Dear colleague,

A tensile film can relax by sending a single partial dislocation across it, but that partial leaves a stacking fault behind, and the fault must be paid for over its whole area. The problem below asks when your film can afford this, and when a perfect dislocation gets there first. I use a model of a tensile InGaAs film on (001) InP: a coherent zinc-blende film, elastically isotropic, with assumed material parameters. The thicknesses that come out are therefore the model's.

\section*{Problem}

Three films A, B and C have in-plane elastic strains $\varepsilon$ of 1\,\%, 0.4\,\% and 0.2\,\%, where positive means tensile. The assumed parameters, common to all three, are

\begin{itemize}
\item cubic lattice parameter $a=0.59$\,nm, used for Burgers vectors and plane angles without strain corrections;
\item shear modulus $G=30$\,GPa and Poisson ratio $\nu=0.3$, the same in film and substrate;
\item intrinsic stacking-fault energy $\gamma=0.03$\,J/m$^2$;
\item logarithmic factor $L=\ln(R/r_0)=4$ in the line energy, where $R$ and $r_0$ are the outer and inner cut-off radii;
\item for part (d), core radius $r_0=0.06$\,nm.
\end{itemize}

A half-loop has already entered from the surface on a (111) plane. It consists of a misfit segment at the interface and threading arms that run up to the surface. One arm may now glide sideways and lengthen the misfit segment.

(a) Which partial can extend with an intrinsic fault in a tensile film, and what shear stress acts on it?

(b) Derive its critical thickness $h_c$ and evaluate it for each film.

(c) Find the strain above which the lone partial has a smaller critical thickness than an undissociated perfect $60^\circ$ dislocation.

(d) For film A, replace the constant $L$ by $\ln(h/r_0)$ and find both critical thicknesses again.

Take the film stress as unchanged by this first dislocation, and assign no energy to the surface step.

\section*{Solution}

\subsection*{(a) The partial and its stress}

Let $z$ point along $[001]$, out of the film. The glide plane has unit normal $\mathbf n=[111]/\sqrt3$ and meets the interface along $[1\bar10]$. Its angle $\phi$ to the interface obeys $\cos\phi=n_z=1/\sqrt3$, so $\sin\phi=\sqrt{2/3}$.

The stacking sequence decides which slips are allowed. The lattice vector $\frac a2[110]$ leads from one (111) layer to the next. Subtracting its normal part $\frac a3[111]$ leaves the sideways offset $\frac a6[11\bar2]$. If the crystal on the side of $+\mathbf n$ slips by this same offset, its first layer moves from position B to position C above a layer A, which makes an intrinsic fault. The opposite slip puts A directly above A, and I exclude it. The slips $\frac a6[1\bar21]$ and $\frac a6[\bar211]$ differ from the first by lattice vectors in the plane, so they make the same fault.

Now let the film stress choose among these three. With zero traction on the surface, the stress components are $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$. Hooke's law gives $\varepsilon=(1-\nu)\sigma/[2G(1+\nu)]$, hence
\begin{equation}
\sigma=M\varepsilon,\qquad M=\frac{2G(1+\nu)}{1-\nu}=111\ \mathrm{GPa}.
\label{eq:stress}
\end{equation}
A slip $\mathbf b$ of the crystal on the side of $+\mathbf n$ receives from the stress the work per slipped area
\begin{equation}
w(\mathbf b)=\sigma\,(b_xn_x+b_yn_y).
\label{eq:work}
\end{equation}
For $\frac a6[11\bar2]$ this is $+\sigma a/(3\sqrt3)$. For each of the other two it is $-\sigma a/(6\sqrt3)$. In tension, then, the first slip gains energy and the other two lose it.

The favoured Burgers vector has length $b_p=a/\sqrt6=0.241$\,nm and is perpendicular to the misfit line $[1\bar10]$, so your candidate is the $90^\circ$ partial. Writing its work per area as $w=\tau b_p$ defines the resolved shear stress
\begin{equation}
\tau=\frac{\sqrt2}{3}\,\sigma=\sigma\sin\phi\cos\phi .
\label{eq:tau}
\end{equation}
For film A, $\sigma=1.11$\,GPa and $\tau=0.525$\,GPa. Since $1\ \mathrm{GPa\,nm}=1\ \mathrm{J/m^2}$, the work per area is
\begin{equation}
w_A=(0.525\ \mathrm{GPa})(0.241\ \mathrm{nm})
=0.127\ \mathrm{J/m^2}.
\end{equation}

\subsection*{(b) The critical thickness}

Let the threading arm advance by $dx$ along $[1\bar10]$ without changing shape. Measured within the glide plane, the film is $h/\sin\phi$ wide, so the arm sweeps the area $(h/\sin\phi)\,dx$. Three energies change: the stress does work $\tau b_p$ per area, the new fault costs $\gamma$ per area, and the new misfit segment costs its line energy $T_p$ per length. The total is
\begin{equation}
\frac{dE}{dx}=T_p-(\tau b_p-\gamma)\frac{h}{\sin\phi}.
\label{eq:balance}
\end{equation}
The arm extends the misfit segment when this is negative. If $\tau b_p>\gamma$, that happens above
\begin{equation}
h_c=\frac{T_p\sin\phi}{\tau b_p-\gamma}.
\label{eq:hc}
\end{equation}
If $\tau b_p\le\gamma$, both terms in the balance are non-negative and $T_p$ is positive. No thickness then makes the extension favourable. A thicker film supplies more stress work, but it demands more fault in the same proportion.

We still need $T_p$. I take the elastic energy of a straight dislocation in an infinite isotropic medium and drop the work on the cut-off surfaces. On its glide plane, at distance $r$, an edge dislocation has shear stress $Gb_p/[2\pi(1-\nu)r]$. Building up the slip gradually brings a factor $1/2$:
\begin{equation}
T_p=\frac12\int_{r_0}^{R}\frac{Gb_p^2}{2\pi(1-\nu)r}\,dr
=K_pL,\qquad K_p=\frac{Gb_p^2}{4\pi(1-\nu)}.
\label{eq:line}
\end{equation}
With $1\ \mathrm{GPa\,nm^2}=1\ \mathrm{nJ/m}$, the values are $K_p=0.198$\,nJ/m and $T_p=0.791$\,nJ/m. Film A therefore has
\begin{equation}
h_c=\frac{(0.791\ \mathrm{nJ/m})\sqrt{2/3}}
{(0.127-0.03)\ \mathrm{J/m^2}}
=6.70\ \mathrm{nm}.
\end{equation}
The same formula gives 31.4\,nm for film B. In film C, $\tau b_p=0.0253$\,J/m$^2$ lies below $\gamma$, so the lone partial has no critical thickness.

The strain at which this prohibition sets in follows from $\tau b_p=\gamma$:
\begin{equation}
\varepsilon_0=\frac{3\sqrt3\,\gamma}{Ma}=0.237\,\%.
\label{eq:e0}
\end{equation}
Notice that $T_p$ has dropped out. A different line energy would move the critical thicknesses of A and B, but it would not make faulted relaxation possible in C.

\subsection*{(c) The competing perfect dislocation}

Take $\mathbf b=\frac a2[10\bar1]$ on the same plane. Its length is $a/\sqrt2$, and it makes $60^\circ$ with the misfit line. From equation (\ref{eq:work}), its work per area is $\sigma a/(2\sqrt3)=\frac32\tau b_p$. It leaves no fault.

For its line energy, split $\mathbf b$ into an edge part $b\sin60^\circ$ and a screw part $b\cos60^\circ$. The screw part has the glide-plane stress of equation (\ref{eq:line}) without the factor $1/(1-\nu)$. Adding the two energies, with the same $L$, gives
\begin{equation}
T_{60}=\frac{Gb^2L}{4\pi}\left(\frac{3/4}{1-\nu}+\frac14\right)
=3\left(1-\frac\nu4\right)T_p=2.20\ \mathrm{nJ/m}.
\label{eq:t60}
\end{equation}
The balance of part (b), now without a fault term, yields
\begin{equation}
h_{60}=\frac{T_{60}\sin\phi}{\frac32\tau b_p}.
\label{eq:h60}
\end{equation}

The partial has the smaller line energy, while the perfect dislocation has the larger stress work and no fault. For $\tau b_p>\gamma$, the condition $h_c<h_{60}$ reads $\frac32\tau b_pT_p<T_{60}(\tau b_p-\gamma)$. Inserting $T_{60}$ and collecting terms gives
\begin{equation}
\tau b_p>\frac{4-\nu}{2-\nu}\,\gamma,
\qquad\text{or}\qquad
\varepsilon>\varepsilon_\times=\frac{4-\nu}{2-\nu}\,\varepsilon_0=0.516\,\%.
\label{eq:cross}
\end{equation}

Your three films fall into three different regimes:

\begin{center}
\begin{tabular}{ccccl}
Film & $\varepsilon$ (\%) & $h_c$ (nm) & $h_{60}$ (nm) & Lower threshold\\
\hline
A & 1 & 6.70 & 9.45 & $90^\circ$ partial\\
B & 0.4 & 31.4 & 23.6 & perfect $60^\circ$\\
C & 0.2 & none & 47.2 & perfect $60^\circ$
\end{tabular}
\end{center}

Film B deserves a second look. Its stress exceeds the minimum for faulted relaxation, yet the perfect dislocation becomes favourable at a smaller thickness. Having $\tau b_p>\gamma$ makes the partial possible; it does not put the partial first.

There is also a thickness scale to keep in mind. At $\varepsilon_\times$ the two thresholds coincide at
\begin{equation}
h_\times=\frac{(2-\nu)T_p\sin\phi}{2\gamma}=18.3\ \mathrm{nm}.
\label{eq:hx}
\end{equation}
Because $h_c$ falls as the strain rises, every film in which the partial has the lower threshold has $h_c<h_\times$.

The threshold strain $\varepsilon$ above which each dislocation can extend is plotted against the film thickness $h$, with $L=4$, $\gamma=0.03$\,J/m$^2$ and the other assumed parameters held at their values from the problem. In thin films the partial needs the smaller strain; the curves cross at $\varepsilon_\times$, and in thicker films the perfect dislocation needs less. As $h$ grows, the partial's curve levels off towards $\varepsilon_0$, while that of the perfect dislocation keeps falling below it.

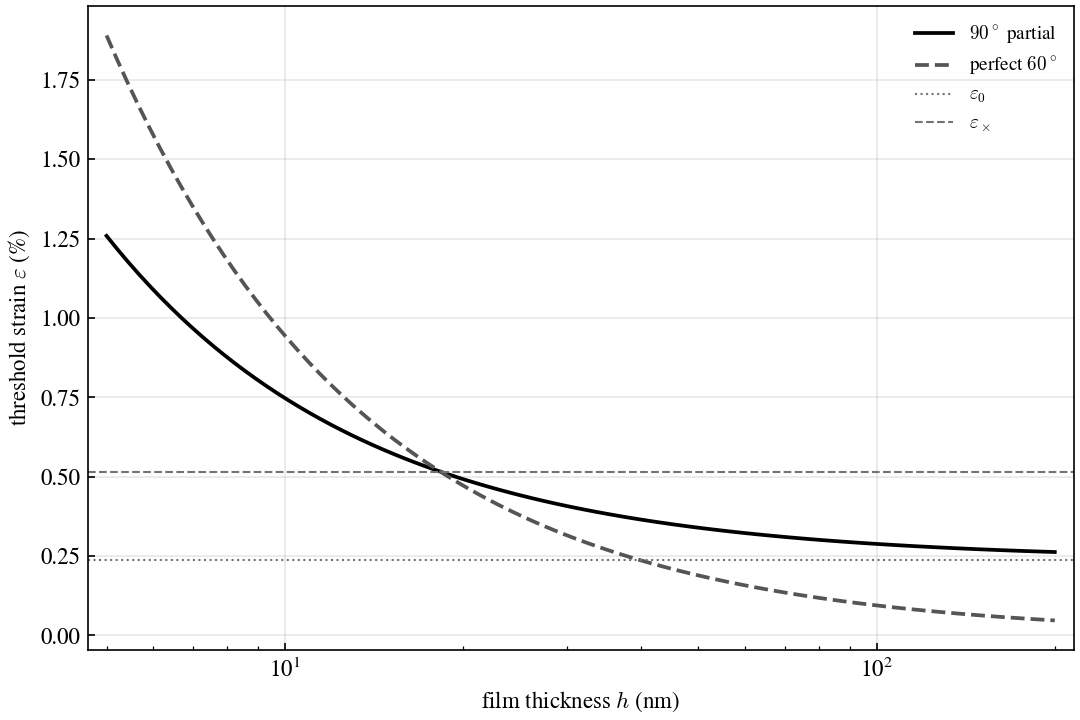

\subsection*{(d) A line energy that grows with thickness}

Now let the film thickness set the outer cut-off, $R=h$, so that $T_p=K_p\ln(h/r_0)$ for $h>r_0$. The threshold condition becomes
\begin{equation}
h=\lambda\ln\frac{h}{r_0},\qquad
\lambda_p=\frac{K_p\sin\phi}{\tau b_p-\gamma}.
\label{eq:log}
\end{equation}
For the perfect dislocation, $\lambda_{60}=3(1-\nu/4)K_p\sin\phi/(\frac32\tau b_p)$ takes the place of $\lambda_p$. Film A has $\lambda_p=1.67$\,nm and $\lambda_{60}=2.36$\,nm.

The function $F(h)=h/\lambda-\ln(h/r_0)$ is convex, with its minimum at $h=\lambda$. Both values of $\lambda$ exceed $\mathrm e\,r_0$, so $F(\lambda)=1-\ln(\lambda/r_0)$ is negative and there are two roots. I define the critical thickness as the larger one, since $F$ stays positive for all greater $h$. The smaller root arises because the logarithm vanishes at $h=r_0$. Solving numerically for the larger roots gives
\begin{equation}
h_c=8.24\ \mathrm{nm},\qquad
h_{60}=12.6\ \mathrm{nm}.
\end{equation}
Both exceed their constant-$L$ values, because $\ln(h/r_0)$ at each root is larger than the assumed $L$.

The order of the two is unchanged, and you can see why without solving anything. At the larger root, $h/\ln(h/r_0)=\lambda$, and the left side increases with $h$ for $h>\mathrm e\,r_0$. The smaller $\lambda$ therefore gives the smaller critical thickness. The ratio $\lambda_p/\lambda_{60}$ equals the constant-$L$ ratio $h_c/h_{60}$, so $\varepsilon_\times$ remains the dividing strain as long as both $\lambda$ exceed $\mathrm e\,r_0$. The prohibition below $\varepsilon_0$ survives as well, since the line energy is positive for every $h>r_0$.

For your choice of film, this gives an order of questions: first compare $\tau b_p$ with $\gamma$, to learn whether the lone partial can extend at all; then compare it with $\gamma(4-\nu)/(2-\nu)$, to learn whether it has the lower threshold; and last use the line energy to find the thickness.